\section*{Question}

In a metal with inversion symmetry, spin--orbit coupling turns a Bloch state into a mixture $a|{\uparrow}\rangle+b|{\downarrow}\rangle$. The Elliott--Yafet relation connects the spin and momentum relaxation times through $1/\tau_s\sim\langle b^2\rangle/\tau_p$. How is it derived, coefficient included, and can it be checked by a second method? I want to apply it to an aluminium-like metal whose Fermi surface crosses Bragg planes and has ``spin hot spots'' of large $b^2$ there. What happens at those spots, and is the Kane-model formula with $(E/E_g)^2$ the same statement?

\section*{Answer}

The first derivation diagonalises the spin--orbit coupling and treats scattering as the perturbation. The second takes the two in the opposite order.

\subsection*{Model and conventions}

Take independent, degenerate electrons in a cubic crystal with inversion and time-reversal symmetry, in zero magnetic field. With finitely many orbitals per cell, the Bloch Hamiltonian is
\begin{equation}
H(\mathbf k)=H_0(\mathbf k)+\boldsymbol\Lambda(\mathbf k)\cdot\boldsymbol\sigma ,
\end{equation}
where $\boldsymbol\sigma$ are the Pauli spin matrices and $H_0$, $\Lambda_i$ are Hermitian orbital matrices. The product $\Theta$ of inversion and time reversal preserves $\mathbf k$ and reverses $\boldsymbol\sigma$. Choose the orbitals so that $\Theta=-i\sigma_yK$, with $K$ complex conjugation. Invariance under $\Theta$ makes $H_0$ real and each $\Lambda_i$ imaginary and antisymmetric. Since $\Theta^2=-1$, the bands consist of Kramers doublets,
\begin{equation}\label{eq:doublet}
|{\Uparrow}\rangle=a|{\uparrow}\rangle+b|{\downarrow}\rangle,\qquad
|{\Downarrow}\rangle=a^*|{\downarrow}\rangle-b^*|{\uparrow}\rangle ,
\end{equation}
with orbital vectors $a$ and $b$. Choose the pair that diagonalises $\sigma_z$ within the doublet, and write $b^2=b^\dagger b\le 1/2$. The eigenvalues are then $\pm(1-2b^2)$.

Let $N=\sum_{\mathbf k}\delta(\varepsilon_F-\varepsilon_{\mathbf k})$ be the density of states per spin, including all sheets of the Fermi surface, and let $\langle\cdots\rangle$ be the average with this weight. The current decays with time constant $\tau_p$ and the spin polarisation with $\tau_s$.

Scattering is elastic and spin independent. Its amplitude from $\mathbf k'$ to $\mathbf k$ is an orbital matrix $w$. Assume that the entries are complex Gaussian variables of zero mean and mean square modulus $w_0^2$, independent except as hermiticity and time reversal require. For any orbital matrix $X$, the disorder average is then
\begin{equation}\label{eq:avg}
\overline{wXw^\dagger}=w_0^2\,(\mathrm{Tr}\,X)\,\mathbf 1 .
\end{equation}

\subsection*{Derivation 1: kinetic equation for the doublets}

Let $C_{\mathbf k}$ be the matrix whose two columns are the states \eqref{eq:doublet}, and let $\tilde{\boldsymbol\sigma}$ be Pauli matrices acting on the doublet label. Because $\Theta$ reverses the spin, the projection of each $\sigma_i$ is traceless, which defines a real matrix $Q_{\mathbf k}$:
\begin{equation}\label{eq:Q}
C^\dagger\sigma_iC=\sum_jQ_{ij}\tilde\sigma_j,\qquad (QQ^T)_{zz}=(1-2b^2)^2 .
\end{equation}

Describe each doublet by a density matrix $\rho_{\mathbf k}=\frac12(f_{\mathbf k}+\mathbf s_{\mathbf k}\cdot\tilde{\boldsymbol\sigma})$. By \eqref{eq:Q} its true spin, the expectation value of $\boldsymbol\sigma$, is $Q_{\mathbf k}\mathbf s_{\mathbf k}$. With $M=C_{\mathbf k}^\dagger wC_{\mathbf k'}$, the Born--Markov kinetic equation reads
\begin{equation}\label{eq:kin}
\dot\rho_{\mathbf k}=\frac{2\pi}{\hbar}\sum_{\mathbf k'}\delta(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'})
\left[\overline{M\rho_{\mathbf k'}M^\dagger}-\tfrac12\left\{\overline{MM^\dagger},\rho_{\mathbf k}\right\}\right].
\end{equation}

The average \eqref{eq:avg} traces out the orbital part of the incoming state and leaves the spin matrix
\begin{equation}
\mathrm{Tr}_{\rm orb}\left(C_{\mathbf k'}\rho_{\mathbf k'}C_{\mathbf k'}^\dagger\right)
=\tfrac12\left[f_{\mathbf k'}+(Q_{\mathbf k'}\mathbf s_{\mathbf k'})\cdot\boldsymbol\sigma\right].
\end{equation}
Projecting this on the outgoing doublet gives
\begin{equation}
\overline{M\rho_{\mathbf k'}M^\dagger}=\frac{w_0^2}{2}
\left[f_{\mathbf k'}+(Q_{\mathbf k}^TQ_{\mathbf k'}\mathbf s_{\mathbf k'})\cdot\tilde{\boldsymbol\sigma}\right].
\end{equation}
The special case $\rho_{\mathbf k'}=\mathbf 1$ yields $\overline{MM^\dagger}=w_0^2\mathbf 1$. With $\Gamma=2\pi w_0^2N$, equation \eqref{eq:kin} therefore separates into
\begin{equation}\label{eq:split}
\dot f_{\mathbf k}=-\frac{\Gamma}{\hbar}\left(f_{\mathbf k}-\langle f\rangle\right),\qquad
\dot{\mathbf s}_{\mathbf k}=-\frac{\Gamma}{\hbar}\left(\mathbf s_{\mathbf k}-Q_{\mathbf k}^T\langle Q\mathbf s\rangle\right).
\end{equation}

The band velocity $\mathbf v$ is odd in $\mathbf k$, so $\langle\mathbf v\rangle=0$. The first equation then makes the current $\langle\mathbf vf\rangle$ decay with $\tau_p=\hbar/\Gamma$. Multiplying the second by $Q_{\mathbf k}$ and averaging gives a closed equation for the true spin $\mathbf S=\langle Q\mathbf s\rangle$:
\begin{equation}
\dot{\mathbf S}=-\frac{1}{\tau_p}\left(\mathbf 1-\langle QQ^T\rangle\right)\mathbf S .
\end{equation}
The tensor $\langle QQ^T\rangle$ does not depend on the choice of doublet basis, and cubic symmetry makes it a multiple of the unit matrix. All spin components thus decay at one rate, so that $T_1=T_2=\tau_s$. Inserting the $zz$ element from \eqref{eq:Q},
\begin{equation}\label{eq:EY1}
\boxed{\frac1{\tau_s}=\frac{4\langle b^2(1-b^2)\rangle}{\tau_p}}
\end{equation}
For $b^2\ll1$ this is the Elliott--Yafet relation with coefficient 4.

\subsection*{Derivation 2: spin flips between disordered orbital states}

Now start from the eigenstates $|\alpha\rangle$ of $H_0$ plus the disorder, each carrying a pure spin. The term $\Lambda_z\sigma_z$ conserves $\sigma_z$, while $\Lambda_+=\Lambda_x+i\Lambda_y$ takes spin up to spin down.

Give the two spin species chemical potentials that differ by a small $\delta\mu$, so that $n_\uparrow-n_\downarrow=N\delta\mu$. By the golden rule, the net number of electrons transferred per unit time is
\begin{equation}
\frac{2\pi}{\hbar}\,\delta\mu\sum_{\alpha\beta}|\langle\beta|\Lambda_+|\alpha\rangle|^2\,
\delta(\varepsilon_F-\varepsilon_\alpha)\,\delta(\varepsilon_F-\varepsilon_\beta).
\end{equation}
Each transfer lowers $n_\uparrow-n_\downarrow$ by two. In terms of the spectral operator $A=\sum_\alpha|\alpha\rangle\delta(\varepsilon_F-\varepsilon_\alpha)\langle\alpha|$,
\begin{equation}\label{eq:trace}
\frac1{\tau_s}=\frac{4\pi}{\hbar N}\,\overline{\mathrm{Tr}\left(\Lambda_+^\dagger A\Lambda_+A\right)} .
\end{equation}

Evaluate the average with Green functions $\mathcal G$ in the self-consistent Born approximation, which sums the non-crossing diagrams. By \eqref{eq:avg} the self-energy is $w_0^2\sum_{\mathbf k}\mathrm{Tr}\,\mathcal G(\mathbf k)$ times the unit matrix. Its real part is absorbed in $\varepsilon_F$, and its retarded imaginary part is $-\pi w_0^2N=-\Gamma/2$. Every band $n$ of $H_0$, including those away from the Fermi level, therefore has the spectral weight
\begin{equation}
A_n(\mathbf k)=\frac{\Gamma/2\pi}{(\varepsilon_F-\varepsilon_{n\mathbf k})^2+\Gamma^2/4}.
\end{equation}

A ladder correction to the vertex contains the factor $\sum_{\mathbf k,n}\mathcal G_n\mathcal G_n'(\Lambda_+)_{nn}$, where each Green function is retarded or advanced. This factor vanishes, because an antisymmetric matrix has zero diagonal elements between the real eigenvectors of $H_0$. The corresponding factor for the current vanishes because the velocity is odd in $\mathbf k$. The transport time consequently equals the lifetime, $\tau_p=\hbar/\Gamma$, and \eqref{eq:trace} becomes
\begin{equation}\label{eq:AA}
\frac1{\tau_s}=\frac{4\pi}{\hbar N}\sum_{\mathbf k}\sum_{n\ne m}|(\Lambda_+)_{mn}|^2A_nA_m .
\end{equation}

Let $c$ be the band at the Fermi level, and suppose that $\Gamma$ is small compared with all gaps $\Delta_m=\varepsilon_c-\varepsilon_m$. Then $A_c$ acts as a delta function, and the other band contributes its tail $\Gamma/(2\pi\Delta_m^2)$. Either $n$ or $m$ can be the band $c$, and antisymmetry makes the two contributions equal:
\begin{equation}
\frac1{\tau_s}=\frac{4\pi}{\hbar}\cdot2\cdot\frac{\Gamma}{2\pi}
\left\langle\sum_{m\ne c}\frac{|(\Lambda_+)_{mc}|^2}{\Delta_m^2}\right\rangle .
\end{equation}
First-order perturbation theory for the clean crystal gives $b=\sum_{m\ne c}|m\rangle(\Lambda_+)_{mc}/\Delta_m$, so the sum in brackets is $b^2$. Hence
\begin{equation}\label{eq:EY2}
\boxed{\frac1{\tau_s}=\frac{4\langle b^2\rangle}{\tau_p}}
\end{equation}
which agrees with \eqref{eq:EY1} to second order in the spin--orbit coupling.

To express this through the $g$ shift, take $\boldsymbol\Lambda=\zeta\mathbf L/2$ and a weak probing Zeeman term $\mu_BB(L_z+\sigma_z)$, with $\mathbf L$ the on-site orbital angular momentum in units of $\hbar$. Assume one common gap $\Delta$ and $\sum_m|(L_i)_{mc}|^2=\ell^2$ for each axis, both constant over the Fermi surface. The second-order energy term proportional to $\zeta B$ gives $\delta g=2\zeta\ell^2/\Delta$, while $b^2=\zeta^2\ell^2/(2\Delta^2)$. Thus $1/\tau_s=(\delta g)^2/(2\ell^2\tau_p)$.

\subsection*{Both results at the hot spots}

Take nearly free electrons of mass $m_e$. Near the Bragg plane of a reciprocal vector $\mathbf G$, keep the plane waves $\mathbf k$ and $\mathbf k-\mathbf G$, with Pauli matrices $\nu_i$ acting on this pair. Their mean kinetic energy is $\bar\varepsilon$, and half their difference is $\xi=\hbar^2G(k_\parallel-G/2)/(2m_e)$, with $k_\parallel$ along $\mathbf G$. An imaginary antisymmetric $2\times2$ matrix is a multiple of $\nu_y$, so
\begin{equation}
H=\bar\varepsilon+h,\qquad h=\xi\nu_z+V\nu_x+\lambda\,\nu_y\,\hat{\mathbf e}\cdot\boldsymbol\sigma .
\end{equation}
Assume that the lattice potential $V\ge0$ and the spin--orbit amplitude $\lambda>0$ are constants, the same for all planes. The unit vector $\hat{\mathbf e}$ varies with position, and cubic symmetry makes $e_z^2$ average to $1/3$.

The three terms of $h$ anticommute, so $h^2=\Omega^2=\xi^2+V^2+\lambda^2$. The doublet projectors are $\Pi=\frac12(1\pm h/\Omega)$. Conjugation by $\sigma_z$ reverses $e_x$ and $e_y$, and $(1-2b^2)^2=\frac12\mathrm{Tr}(\Pi\sigma_z\Pi\sigma_z)$ then gives
\begin{equation}\label{eq:hot}
4b^2(1-b^2)=\frac{\lambda^2(1-e_z^2)}{\xi^2+V^2+\lambda^2}.
\end{equation}
The mixing peaks at $\xi=0$, on the ring where the plane cuts the Fermi sphere. These rings are the hot spots.

At fixed $k_\parallel$, $\bar\varepsilon$ is linear in $k_\perp^2$, so the states are uniformly distributed in $\bar\varepsilon$ and $\xi$. A slab $dk_\parallel$ holds the fraction $dk_\parallel/(2k_F)=d\xi/(\hbar v_FG)$ of the Fermi-surface weight, where $k_F$ and $v_F$ are the Fermi wave number and velocity. Summed over the planes that cut the sphere, the weight is $d\xi/W$, with
\begin{equation}
\frac1W=\sum_{\mathbf G}\frac1{\hbar v_FG}.
\end{equation}
Assume rings narrow enough to be added independently, keep the free-electron $N$, and extend $\xi$ over the real line. Equations \eqref{eq:EY1} and \eqref{eq:hot} give
\begin{equation}\label{eq:hot1}
\frac{\tau_p}{\tau_s}=\frac23\int\frac{d\xi}{W}\frac{\lambda^2}{\xi^2+V^2+\lambda^2}
=\frac{2\pi}{3}\frac{\lambda^2}{W\sqrt{V^2+\lambda^2}} .
\end{equation}
Half of this integral comes from the strips $|\xi|<\sqrt{V^2+\lambda^2}$.

In the second route, the gap is $\Delta=2\sqrt{\xi^2+V^2}$ and $|(\Lambda_+)_{mn}|^2=\lambda^2(1-e_z^2)$. The two Lorentzians convolve to
\begin{equation}
\int A_nA_m\,d\bar\varepsilon=\frac{\Gamma}{\pi(\Delta^2+\Gamma^2)} .
\end{equation}
The planes $\pm\mathbf G$ describe the same pair of bands, so the two terms of \eqref{eq:AA} count as one per plane. Integration over $\xi$ yields
\begin{equation}\label{eq:hot2}
\frac{\tau_p}{\tau_s}=\frac{2\pi}{3}\frac{\lambda^2}{W\sqrt{V^2+\Gamma^2/4}} .
\end{equation}
For $\lambda,\Gamma\ll V$, both routes reduce to $2\pi\lambda^2/(3WV)$.

As an aluminium-like model, take an fcc metal with these assumed parameters: 3 conduction electrons per atom, lattice constant 0.4 nm, $V=$ 0.1 eV, $\lambda=$ 5 meV and $\tau_p=$ 1 ps. The resulting numbers belong to this model. Its Fermi sphere cuts the eight $\{111\}$ and six $\{200\}$ planes, giving $W=$ 2.78 eV, and the level width is $\Gamma=$ 0.658 meV.

Equation \eqref{eq:hot1} gives $\tau_s=$ 5.32 ns, and \eqref{eq:hot2} gives 5.31 ns. The strips that supply half the rate hold 7.2\% of the Fermi-surface weight. Setting $V=0$ makes \eqref{eq:hot1} linear in $\lambda$ and shortens $\tau_s$ to 0.266 ns.

The lattice potential $V$ is varied in the plot, which shows $\tau_s$ from \eqref{eq:hot1} and \eqref{eq:hot2} at fixed $\lambda=$ 5 meV and $\tau_p=$ 1 ps. For $V\gg\lambda$ the two routes agree and $\tau_s$ is proportional to $V$. Below $V\approx\lambda$ the first levels off at its $V=0$ value, while the second keeps falling until $V\approx\Gamma/2$ and underestimates $\tau_s$, because its expansion in $\lambda$ no longer holds there.

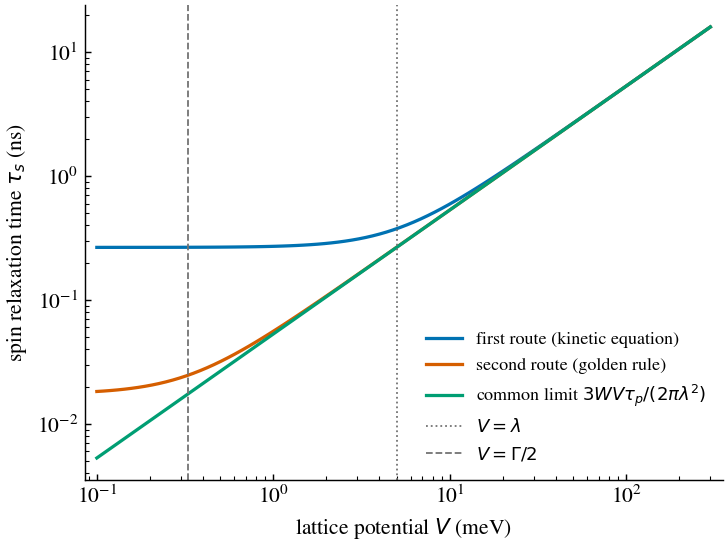

\subsection*{What each route assumes}

\textbf{The first route} is of second order in the scattering amplitude and drops coherence between different doublets. It assumes that $\Gamma$ is small compared with the gaps including spin--orbit coupling, which at a hot spot means $\Gamma\ll2\sqrt{V^2+\lambda^2}$. It places no limit on $b^2$ and allows any initial distribution $\mathbf s_{\mathbf k}$. It therefore covers the example with $V=0$, where $\Gamma$ is less than a tenth of $2\lambda$.

\textbf{The second route} is of second order in spin--orbit coupling, which at a hot spot means $\lambda\ll\sqrt{V^2+\Gamma^2/4}$. It assumes $\tau_s\gg\tau_p$, so that each spin species has its own chemical potential. It also omits crossed diagrams and takes $N$ constant over the width $\Gamma\ll\varepsilon_F$. Up to \eqref{eq:AA} it allows $\Gamma$ to exceed the gap. For $V,\lambda\ll\Gamma$, equation \eqref{eq:hot2} gives $1/\tau_s=4\pi\lambda^2/(3\hbar W)$, independent of $\tau_p$. The Elliott--Yafet proportionality thus rests on the further step $\Gamma\ll|\Delta_m|$.

\textbf{Both routes} use Kramers degeneracy, cubic symmetry and the elastic, spin-independent scatterer \eqref{eq:avg}. The coefficient 4 belongs to that scatterer, as the Kane model shows.

Replace \eqref{eq:avg} by $w\propto\mathbf 1$, with isotropic scattering, so that $M$ is proportional to the overlap of the cell-periodic spinors. Couple an $s$ band to three $p$ orbitals $j$ with amplitudes $Pk_j$, and omit the free-electron energy. The $p$ quartet and split-off doublet lie $E_g$ and $E_g+\Delta_{so}$ below the $s$ band. The projector on the split-off doublet is $\sigma_i\sigma_j/3$, so the inverse energy denominator is
\begin{equation}
R_{ij}=\frac1{E_g}\left(\delta_{ij}-\frac\eta3\sigma_i\sigma_j\right),\qquad
\eta=\frac{\Delta_{so}}{E_g+\Delta_{so}} .
\end{equation}
To lowest order in $k$, with repeated indices summed, the $p$ admixture is $PR_{ij}k_j$ and the kinetic energy is $E=P^2k^2(1-\eta/3)/E_g$. The overlap contains $P^2k_i'(R^2)_{ij}k_j$, where $E_g^2R^2$ has the form of $E_gR$ with $\eta$ replaced by $\eta(2-\eta)$. Its spin-dependent part is
\begin{equation}
-i\kappa\,(\hat{\mathbf k}'\times\hat{\mathbf k})\cdot\boldsymbol\sigma,\qquad
\kappa=\frac{2\eta}{3}\,\frac{1-\eta/2}{1-\eta/3}\,\frac{E}{E_g}.
\end{equation}
The squared $x$ and $y$ components of $\hat{\mathbf k}'\times\hat{\mathbf k}$ each average to $2/9$, so the flip probability per collision is $4\kappa^2/9$. The polarisation decays at twice the flip rate, giving for $E\ll E_g$
\begin{equation}
\frac1{\tau_s}=\frac{32}{81}\,\eta^2\left(\frac{1-\eta/2}{1-\eta/3}\right)^2\left(\frac{E}{E_g}\right)^2\frac1{\tau_p}.
\end{equation}
Here $b^2$ is of first order in $E/E_g$, because the admixture is linear in $k$, whereas $\tau_p/\tau_s$ is of second order. The Kane formula shares the proportionality $1/\tau_s\propto1/\tau_p$ with \eqref{eq:EY2}, but for $w\propto\mathbf 1$ the spin-flip amplitude is the overlap of two $p$ admixtures, each linear in $k$, and is therefore of second order in $k$.